# Separating dipole and fixed charge in a bilayer flat-band plot

**Conventions for all problems.** A capacitor consists of silicon, a SiO₂ layer (thickness $t_1$, permittivity $\varepsilon_1$), a HfO₂ layer ($t_2$, $\varepsilon_2$) and a metal gate. Permittivities are absolute, $\varepsilon_i=\kappa_i\varepsilon_0$. The coordinate $x$ runs from the silicon surface at $x=0$ to the gate at $x=t_1+t_2$. The gate voltage $V_G$ is measured against the silicon bulk, and $q>0$ is the elementary charge. Sheet charges per area, with their signs, are $Q_1$ at Si/SiO₂ and $Q_2$ at SiO₂/HfO₂. The problem is one-dimensional: each capacitor lies on a single terrace, and lateral fields are set to zero.

The work-function difference is $\phi_{ms}=W_M-W_S$, an energy. The effective work functions $W_M$ and $W_S$ include any potential steps at the gate contact and at the silicon surface. The symbol $D$ therefore denotes the step at the oxide-oxide interface alone. It is a voltage, positive when the electrostatic potential rises from SiO₂ to HfO₂.

## Problem 1. Flat-band voltage with two charge sheets

Take $D=0$ and no charge inside the layers. Find the flat-band voltage $V_{FB}$.

### Solution

Let $\psi_S$ and $\psi_M$ be the electrostatic potentials of silicon and gate. With the local vacuum level at $-q\psi$, the Fermi levels are

$$E_{F,S}=-q\psi_S-W_S,\qquad E_{F,M}=-q\psi_M-W_M .$$

The applied voltage separates them by $qV_G=E_{F,S}-E_{F,M}$, so

$$V_G=\frac{\phi_{ms}}{q}+\psi_M-\psi_S .$$

At flat band the silicon has no field and no space charge. Gauss's law across the sheet at $x=0$ gives the field in SiO₂, and across the second sheet the field in HfO₂:

$$\varepsilon_1E_1=Q_1,\qquad \varepsilon_2E_2=Q_1+Q_2 .$$

Both fields are uniform within their layers. Since $E=-d\psi/dx$,

$$\psi_M-\psi_S=-E_1t_1-E_2t_2=-\frac{Q_1t_1}{\varepsilon_1}-\frac{(Q_1+Q_2)t_2}{\varepsilon_2}.$$

Grouping the terms by sheet gives

$$V_{FB}=\frac{\phi_{ms}}{q}-Q_1\left(\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}\right)-Q_2\frac{t_2}{\varepsilon_2}.$$

Each sheet is weighted by the inverse capacitance per area between itself and the gate. A positive sheet charge lowers $V_{FB}$.

## Problem 2. The dipole as a pair of sheets

Insert a transition layer of thickness $d$ and permittivity $\varepsilon_d$ between the oxides. Its SiO₂ side carries $-\sigma$, its HfO₂ side $+\sigma+Q_2$. Let $d\to0$ at fixed dipole moment per area $p=\sigma d$. Find $V_{FB}$ and identify $D$.

### Solution

The net charge of the transition layer is $Q_2$, so the fields in SiO₂ and HfO₂ are those of Problem 1. Inside the transition layer, Gauss's law gives $\varepsilon_dE_d=Q_1-\sigma$. The additional potential difference is

$$-E_dd=\frac{\sigma d}{\varepsilon_d}-\frac{Q_1d}{\varepsilon_d}\;\longrightarrow\;\frac{p}{\varepsilon_d}\qquad(d\to0).$$

Hence

$$D=\frac{p}{\varepsilon_d},$$

$$\boxed{V_{FB}=\frac{\phi_{ms}}{q}+D-Q_1\left(\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}\right)-Q_2\frac{t_2}{\varepsilon_2}}$$

Positive charge on the HfO₂ side and negative charge on the SiO₂ side give $D>0$ and raise $V_{FB}$. The dipole term contains neither $t_1$ nor $t_2$, whereas the net charge $Q_2$ enters in proportion to $t_2$. This difference in thickness dependence is what separates the two.

## Problem 3. What each thickness series determines

Let $\phi_{ms}$, $D$, $Q_1$ and $Q_2$ be the same in all capacitors, and write $A=\phi_{ms}/q+D$.

(a) Find the slopes against $t_1$ and $t_2$, and the intercept at $t_1=t_2=0$.

(b) Show that neither series alone determines $A$.

(c) State the smallest set of capacitors that determines $A$, $Q_1$ and $Q_2$.

### Solution

**(a)** In the form

$$V_{FB}=A-\frac{Q_1}{\varepsilon_1}t_1-\frac{Q_1+Q_2}{\varepsilon_2}t_2$$

the flat-band voltage is a plane over the $(t_1,t_2)$ plane. Its slopes are

$$b_1=\frac{\partial V_{FB}}{\partial t_1}=-\frac{Q_1}{\varepsilon_1},\qquad b_2=\frac{\partial V_{FB}}{\partial t_2}=-\frac{Q_1+Q_2}{\varepsilon_2},$$

and therefore

$$Q_1=-\varepsilon_1b_1,\qquad Q_2=-\varepsilon_2b_2+\varepsilon_1b_1 .$$

The intercept at double zero thickness is $A$. It yields $D=A-\phi_{ms}/q$ once $\phi_{ms}$ is known independently.

**(b)** At fixed $t_2$, the replacement

$$Q_2\to Q_2+\delta,\qquad D\to D+\frac{\delta\,t_2}{\varepsilon_2}$$

leaves $V_{FB}$ unchanged for every $t_1$. A SiO₂ terrace under one HfO₂ thickness thus fixes $Q_1$, but it cannot distinguish an interface charge from a dipole.

At fixed $t_1$, the replacement

$$Q_1\to Q_1+\delta,\qquad Q_2\to Q_2-\delta,\qquad D\to D+\frac{\delta\,t_1}{\varepsilon_1}$$

leaves $V_{FB}$ unchanged for every $t_2$. This series fixes the sum $Q_1+Q_2$, but not $A$.

**(c)** A plane is determined by three points whose projections $(t_1,t_2)$ are not collinear. Three capacitors suffice, for example two SiO₂ thicknesses under one HfO₂ layer and one capacitor with another HfO₂ thickness.

## Problem 4. The same data against equivalent oxide thickness

Define the equivalent oxide thickness $T=t_1+t_2\varepsilon_1/\varepsilon_2$. Find the slope and the intercept at $T=0$ for a series in $t_1$ and for a series in $t_2$.

### Solution

The bracket multiplying $Q_1$ equals $T/\varepsilon_1$, so

$$V_{FB}=A-\frac{Q_1}{\varepsilon_1}T-\frac{Q_2t_2}{\varepsilon_2}.$$

**Series in $t_1$, with $t_2$ fixed.** The last term is constant. The slope is $-Q_1/\varepsilon_1$ and the intercept is

$$A-\frac{Q_2t_2}{\varepsilon_2}.$$

On the $t_1$ axis, the same series has the intercept $A-(Q_1+Q_2)t_2/\varepsilon_2$. The two intercepts differ by $Q_1t_2/\varepsilon_2$, so the axis must be stated with the intercept.

**Series in $t_2$, with $t_1$ fixed.** Substituting $t_2=(\varepsilon_2/\varepsilon_1)(T-t_1)$ gives

$$V_{FB}=A+\frac{Q_2t_1}{\varepsilon_1}-\frac{Q_1+Q_2}{\varepsilon_1}T .$$

The slope gives $Q_1+Q_2$, and the intercept is $A+Q_2t_1/\varepsilon_1$.

For nonzero $Q_2$ and nonzero fixed thickness, neither intercept equals $A$. The corrections have opposite signs in the two series.

## Problem 5. A test for charge inside the HfO₂

Let the HfO₂ also contain a uniform charge density $\rho$, the same for all $t_2$.

(a) Find the change in $V_{FB}$.

(b) Find the error in $A$ if a straight line is drawn through two HfO₂ thicknesses $t_a$ and $t_b$, after extrapolation to $t_1=0$.

(c) Give a test for $\rho$ that uses three equally spaced thicknesses.

### Solution

**(a)** At distance $u$ from the SiO₂/HfO₂ interface, the charge $\rho u$ adds $\rho u/\varepsilon_2$ to the field. The change is

$$\Delta V_{FB}=-\int_0^{t_2}\frac{\rho u}{\varepsilon_2}\,du=-\frac{\rho t_2^2}{2\varepsilon_2}.$$

It is independent of $t_1$, so the determination of $Q_1$ from the terrace is unaffected.

**(b)** At $t_1=0$ the voltage has the form $f(t_2)=A+b_2t_2-rt_2^2$ with $r=\rho/(2\varepsilon_2)$. The line through the two points has the intercept

$$\frac{t_bf(t_a)-t_af(t_b)}{t_b-t_a}=A+\frac{-rt_a^2t_b+rt_at_b^2}{t_b-t_a}=A+\frac{\rho\,t_at_b}{2\varepsilon_2}.$$

A positive bulk charge therefore imitates a positive dipole step.

**(c)** In the second difference with spacing $s$, the constant and linear terms cancel:

$$\Delta_2=V_{FB}(t_2+s)-2V_{FB}(t_2)+V_{FB}(t_2-s)=-\frac{\rho s^2}{\varepsilon_2}.$$

Thus $\rho=-\varepsilon_2\Delta_2/s^2$. With $\rho=0$, the second difference vanishes apart from reading errors.

## Problem 6. Least squares on a complete grid

Each of $n_1$ SiO₂ thicknesses is combined with each of $n_2$ HfO₂ thicknesses, $N=n_1n_2$ capacitors in all. The readings have independent errors of equal standard deviation $\sigma_V$, and the thicknesses have no error. Find the best plane and the standard error of its intercept.

### Solution

Write the plane about the mean thicknesses:

$$V=\bar V+b_1(t_1-\bar t_1)+b_2(t_2-\bar t_2).$$

On a complete grid, the sum of $(t_1-\bar t_1)(t_2-\bar t_2)$ factorises into two sums that are each zero. The normal equations decouple. With sums over all $N$ capacitors,

$$b_i=\frac{\sum(t_i-\bar t_i)V}{S_i},\qquad S_i=\sum(t_i-\bar t_i)^2,\qquad A=\bar V-b_1\bar t_1-b_2\bar t_2,$$

where $\bar V$ is the mean reading. The errors of $\bar V$, $b_1$ and $b_2$ are uncorrelated, with variances $\sigma_V^2/N$, $\sigma_V^2/S_1$ and $\sigma_V^2/S_2$. Hence

$$\sigma_A=\sigma_V\sqrt{\frac1N+\frac{\bar t_1^2}{S_1}+\frac{\bar t_2^2}{S_2}} .$$

## Problem 7. Terraced SiO₂ under HfO₂

A model stack has the assumed relative permittivities $\kappa_1=$ 3.9 for SiO₂ and $\kappa_2=$ 20 for HfO₂, and the assumed effective work-function difference $\phi_{ms}/q=$ 0.20 V. A terraced SiO₂ layer lies under 3 nm of HfO₂. Two further samples have the same terraces under thicker HfO₂. The made-up flat-band readings, in volts, have a standard deviation of 2 mV each.

| $t_1$ (nm) | $t_2=$ 3 nm | $t_2=$ 6 nm | $t_2=$ 9 nm |
|---|---|---|---|
| 2 | 0.495 | 0.535 | 0.576 |
| 4 | 0.447 | 0.489 | 0.529 |
| 6 | 0.402 | 0.442 | 0.483 |
| 8 | 0.355 | 0.396 | 0.436 |

(a) What follows from the sample with 3 nm of HfO₂ alone?

(b) Determine $Q_1$, $Q_2$ and $D$ from all readings with $\rho=0$.

(c) Test the premise $\rho=0$.

(d) Compare the charge in the dipole with the net interface charge, for an assumed separation $d=$ 0.3 nm and an assumed relative permittivity 6 of the transition layer.

### Solution

**(a) One HfO₂ thickness.** The least-squares line through the first column has the slope −23.2 mV/nm. By Problem 3,

$$\frac{Q_1}{q}=-\frac{\varepsilon_1b_1}{q},$$

which is 5.01 × 10¹¹ cm⁻².

The intercept at $t_1=0$ is 0.541 V. It equals $A-(Q_1+Q_2)t_2/\varepsilon_2$, not $A$. On the axis of equivalent oxide thickness, the intercept of the same line is 0.555 V, which equals $A-Q_2t_2/\varepsilon_2$.

The degeneracy of Problem 3(b) remains. Changing the assumed $Q_2/q$ by 1 × 10¹² cm⁻² changes the inferred $D$ by 27.1 mV, with no change in any reading of this column. This sample therefore yields $Q_1$, but no separate value of $D$.

**(b) All three HfO₂ thicknesses.** The formulas of Problem 6 give

| Quantity | Value | Standard error |
|---|---|---|
| $b_1$ (mV/nm) | −23.2 | 0.26 |
| $b_2$ (mV/nm) | 13.5 | 0.24 |
| $A$ (V) | 0.500 | 0.0020 |

The root of the squared residuals summed and divided by the 9 degrees of freedom is 0.48 mV, below the stated reading error.

The slopes convert into charges:

- $Q_1/q=-\varepsilon_1b_1/q$ is 5.01 × 10¹¹ cm⁻², with standard error 5.6 × 10⁹ cm⁻².
- $(Q_1+Q_2)/q=-\varepsilon_2b_2/q$ is −1.50 × 10¹² cm⁻².
- $Q_2/q$, the difference of these two, is −2.00 × 10¹² cm⁻², with standard error 2.7 × 10¹⁰ cm⁻².

The last standard error follows from the independence of $b_1$ and $b_2$:

$$\sigma_{Q_2}=\sigma_V\sqrt{\frac{\varepsilon_1^2}{S_1}+\frac{\varepsilon_2^2}{S_2}} .$$

The dipole step is

$$D=A-\frac{\phi_{ms}}{q},$$

which is 0.300 V. With $\phi_{ms}$ held at its assumed value, its standard error is that of $A$. An error in $\phi_{ms}/q$ would enter $D$ in full with the opposite sign.

The charge at Si/SiO₂ is positive, the net charge at SiO₂/HfO₂ is negative, and the potential rises from SiO₂ to HfO₂. Had the intercept of part (a) at $t_1=0$ been taken for $A$, the dipole step would have come out 40.6 mV too high relative to this fit.

The flat-band voltage $V_{FB}$ is plotted against $t_1$, with the readings as points and the fitted plane with $\rho=0$ as lines at fixed $t_2$ of 3, 6 and 9 nm, together with its extrapolation to $t_2=0$. The parallel lines fall with $t_1$ and lie higher for thicker HfO₂. Only the line for $t_2=0$ meets the axis $t_1=0$ at $A$, which is 0.500 V.

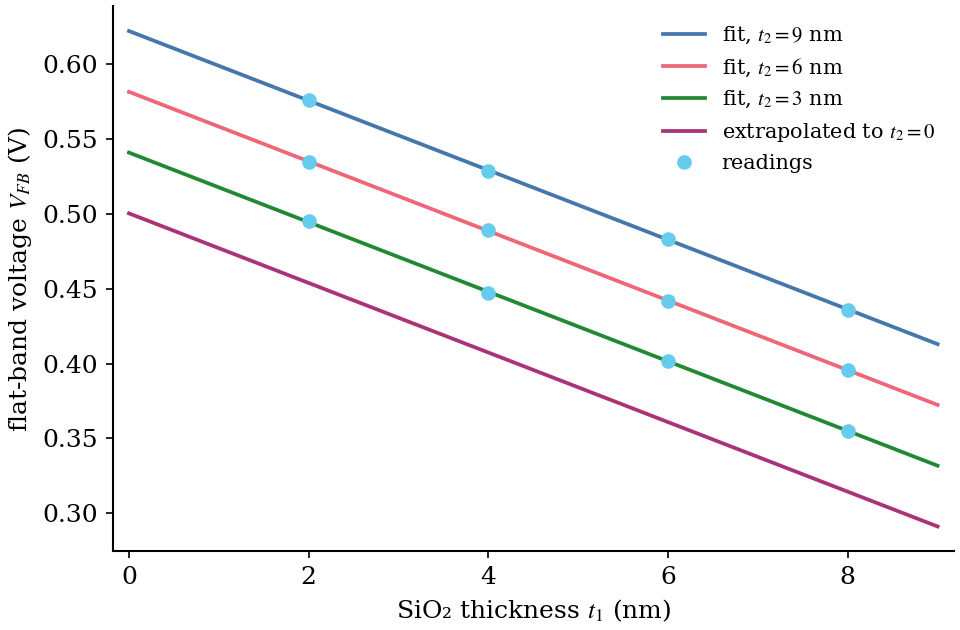

**(c) Bulk charge.** Averaging each column over the four terraces gives 0.4248 V, 0.4655 V and 0.5060 V. Their second difference $\Delta_2$ is −0.25 mV. Each mean has variance $\sigma_V^2/4$, and the weights 1, −2 and 1 have the square sum 6, so the standard error is

$$\sigma_{\Delta_2}=\sigma_V\sqrt{\frac64},$$

which is 2.4 mV. The second difference is smaller than its standard error, so the readings are compatible with $\rho=0$. Through $\rho=-\varepsilon_2\Delta_2/s^2$, one standard error corresponds to a density $|\rho|/q$ of 3.0 × 10¹⁷ cm⁻³.

If $\rho$ is left free, a parabola passes through the three column means $\bar V_a,\bar V_b,\bar V_c$, listed in order of rising $t_2$. The HfO₂ thicknesses are $s$, $2s$ and $3s$, so extrapolation to $t_2=0$ has the weights 3, −3 and 1:

$$A_{\text{free}}=3\bar V_a-3\bar V_b+\bar V_c-b_1\bar t_1 .$$

This gives 0.500 V with standard error 0.0045 V. The value agrees with $A$ from part (b) within this standard error. The freedom in $\rho$ raises the standard error of the intercept by a factor of 2.3.

**(d) Dipole charge and net charge.** From $D=\sigma d/\varepsilon_d$,

$$\frac{\sigma}{q}=\frac{\varepsilon_dD}{qd},$$

which is 3.32 × 10¹³ cm⁻² on each side of the transition layer. This is 17 times the magnitude of the net charge $Q_2$. The two opposite sheets cancel in the slope against $t_2$ and leave their mark in the intercept, while the smaller net charge sets the slope together with $Q_1$.

**Result for the model stack.** The SiO₂ terrace gives $Q_1$, the change of HfO₂ thickness gives $Q_1+Q_2$, and the intercept at double zero thickness gives $\phi_{ms}/q+D$. These assignments rest on thickness-independent $\phi_{ms}$, $D$, $Q_1$ and $Q_2$, and on $\rho=0$.